# Limits and scaling of a latch with constant tail current

Dear colleague,

The time your isolated latch needs to develop its signal depends on two voltage ratios and one time scale. The derivation below gives that time, its limits and the places where one limit hands over to another.

## Model and scales

Two identical NMOS devices are cross-coupled. Node 1 is the drain of device 1 and the gate of device 2; node 2 has the opposite roles. Each node has a constant capacitance $C$ to ground and no other load. The common source has no capacitance, and an ideal sink draws $I_0$ from it. Both devices have the constant threshold $V_T$ and, in saturation, the current $(\beta/2)V_{ov}^2$, where $V_{ov}$ is the gate-source voltage minus $V_T$. Below threshold the current is zero.

Let $v=V_1-V_2$, with $v(0)=v_0>0$. Let $x_1$ and $x_2$ be the overdrives set by the voltages of nodes 1 and 2. Node 1 drives device 2, so while both devices conduct

$$x_1-x_2=v,\qquad x_1^2+x_2^2=\frac{2I_0}{\beta},\qquad C\dot v=\frac{\beta}{2}(x_1^2-x_2^2).$$

The first two relations give $x_1+x_2=\sqrt{4I_0/\beta-v^2}$. Hence

$$\dot v=\frac{v}{\tau}\sqrt{1-\frac{v^2}{a^2}},\qquad a=2\sqrt{\frac{I_0}{\beta}},\qquad \tau=\frac{C}{\sqrt{\beta I_0}}.$$

The six quantities $v,v_0,t,C,I_0,\beta$ involve three independent dimensions: voltage, current and time. They therefore form three groups, $v/a$, $v_0/a$ and $t/\tau$. The threshold adds a fourth, because saturation requires $v\le V_T$. I write $p=v_0/a$ and $q=V_T/a$, with $p<q$.

Integration gives

$$v=a\,\mathrm{sech}\frac{t_s-t}{\tau},\qquad t_s=\tau\,\mathrm{arcosh}\frac1p.$$

Device 1 cuts off when $x_2=0$, which means $v=a/\sqrt2$. From then on device 2 carries all of $I_0$, and $\dot v=I_0/C$ until $v=V_T$. The time $t_s$ is an extrapolation: it lies $\tau\ln(1+\sqrt2)$ after cutoff.

## One time, three regimes

Let $T$ be the time from $v_0$ to $V_T$, where saturation ends. Since $Ca/I_0=2\tau$,

- **A, one device conducts from the start** ($p\ge1/\sqrt2$): $T/\tau=2(q-p)$, or $T=C(V_T-v_0)/I_0$.
- **B, cutoff occurs on the way** ($p\le1/\sqrt2\le q$): $T/\tau=\mathrm{arcosh}(1/p)-\ln(1+\sqrt2)+2q-\sqrt2$.
- **C, saturation ends before cutoff** ($q\le1/\sqrt2$): $T/\tau=\mathrm{arcosh}(1/p)-\mathrm{arcosh}(1/q)$.

If $\beta$ and $I_0$ are both doubled, $p$ and $q$ stay fixed and $T$ halves.

## Limits of each parameter

**Initial signal.** For small $p$, $\mathrm{arcosh}(1/p)=\ln(2/p)-p^2/4+O(p^4)$. In regime B this gives

$$\frac T\tau=\ln\frac{2(\sqrt2-1)}{p}-\frac{p^2}{4}+2q-\sqrt2+O(p^4).$$

Halving $v_0$ thus adds $\tau(\ln2+3p^2/16)$ to this order. The waveform at fixed $t/\tau$ is

$$v=v_0e^{t/\tau}\left[1-\frac{p^2}{4}\left(e^{2t/\tau}-1\right)+O(p^4)\right].$$

If $q>1/\sqrt2$, regime A applies once $v_0\ge a/\sqrt2$. Just below this boundary, put $\delta=1/\sqrt2-p$. The rate $u\sqrt{1-u^2}$, with $u=v/a$, has zero slope at $u=1/\sqrt2$, so the quadratic term vanishes:

$$T=\frac{C(V_T-v_0)}{I_0}+\frac83\tau\delta^3+O(\tau\delta^4).$$

**Tail current.** At fixed $\beta,v_0,V_T$, low current means regime A and $T\propto1/I_0$. Just above the crossover $I_A=\beta v_0^2/2$, the cubic correction applies with $\delta=(1-\sqrt{I_A/I_0})/\sqrt2$. High current means regime C, beyond $I_C=\beta V_T^2/2$, where

$$T=\frac{C}{\sqrt{\beta I_0}}\left[\ln\frac{V_T}{v_0}+\frac{\beta(V_T^2-v_0^2)}{16I_0}+O(I_0^{-2})\right].$$

The leading law has changed from $I_0^{-1}$ to $I_0^{-1/2}$.

**Transconductance parameter.** Small $\beta$ leads to the same bracket, so $T\propto\beta^{-1/2}$ at leading order. For $\beta\ge2I_0/v_0^2$, regime A makes $T$ independent of $\beta$. Just below that value the correction is again $8\tau\delta^3/3$, now with $\delta=(1-\sqrt{\beta v_0^2/2I_0})/\sqrt2$.

**Threshold.** For large $V_T$ with $p<1/\sqrt2$, the leading term is $CV_T/I_0$. Its correction is the constant $\tau[\mathrm{arcosh}(1/p)-\ln(1+\sqrt2)-\sqrt2]$. For $V_T$ just above $v_0$, let $\eta=q-p$. Expanding the inverse rate gives

$$\frac T\tau=\frac{\eta}{p\sqrt{1-p^2}}-\frac{(1-2p^2)\eta^2}{2p^2(1-p^2)^{3/2}}+O(\eta^3).$$

For $p\ge1/\sqrt2$, $T/\tau=2\eta$ instead.

**Capacitance.** $T$ is proportional to $C$ in all three regimes. Neither $p$ nor $q$ contains $C$, so capacitance has no crossover and its law needs no correction.

## The sink's voltage condition

The mean node voltage starts at $V_m$ and falls at $I_0/(2C)$. While both devices conduct, the source voltage is

$$V_S=V_m-\frac{I_0t}{2C}-V_T-\frac12\sqrt{a^2-v^2},\qquad
\dot V_S=-\frac{a}{4\tau}\left(1-\frac{2v^2}{a^2}\right).$$

It falls until cutoff and then stays constant, because node 1 no longer discharges. The sink must still deliver $I_0$ at this lowest voltage. The high-current limit above therefore presupposes a sufficiently large $V_m$. At fixed $p$ and $q$, the mean voltage drop $I_0T/(2C)=(a/4)(T/\tau)$ does not depend on $C$.

## Numbers for your latch

The setting fixes $C=$ 4 fF and $I_0=$ 10 µA. For the rest I take a model with assumed values $\beta=$ 200 µA/V², $v_0=$ 50 mV, $V_T=$ 0.4 V and $V_m=$ 1.2 V. The sink is assumed to work down to $V_S=$ 0.1 V.

The scales are $a=$ 0.447 V and $\tau=$ 89.4 ps. Cutoff comes at $v=$ 0.316 V after 179 ps, whereas $t_s=$ 258 ps. The latch is in regime B, with $T=$ 212 ps. Halving $v_0$ would add 62.2 ps by the small-signal formula.

With the other parameters held fixed, the crossovers lie here:

| Varied | A–B boundary | B–C boundary |
|---|---:|---:|
| $I_0$ | 0.250 µA | 16 µA |
| $\beta$ | 8000 µA/V² | 125 µA/V² |
| $v_0$ | 0.316 V | none |
| $V_T$ | none | 0.316 V |
| $C$ | none | none |

Two further assumed currents place the same model in the outer regimes:

| $I_0$ (µA) | Regime | $T$ (ps) | Fall of mean voltage (V) | Lowest $V_S$ (V) |
|---:|:---:|---:|---:|---:|
| 0.1 | A | 14000 | 0.175 | 0.793 |
| 10 | B | 212 | 0.265 | 0.418 |
| 20 | C | 139 | 0.347 | 0.208 |

All three source voltages satisfy the sink condition. At 20 µA the leading high-current law gives 132 ps, and its first correction raises this to 138 ps, closer to the full result in the table.

For a measurement that separates the regimes, sweep $I_0$ through both current boundaries at fixed $v_0$ and plot $TI_0/C$. In this model the plot is flat at $V_T-v_0$ below the first boundary. Far above the second, it grows as $\sqrt{I_0/\beta}\,\ln(V_T/v_0)$, provided the sink condition still holds.

The plot below shows this sweep for $\beta=$ 200 µA/V², $v_0=$ 50 mV and $V_T=$ 0.4 V, with $V_m$ taken large enough for the sink to deliver $I_0$ throughout. The full result leaves the level $V_T-v_0$ only gradually above the A–B boundary at 0.250 µA. Beyond the B–C boundary at 16 µA it approaches the high-current law from above.

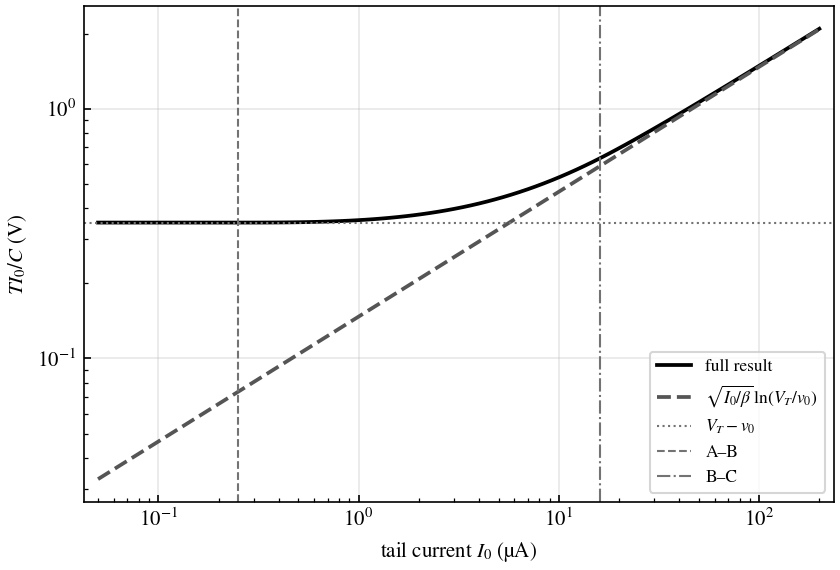

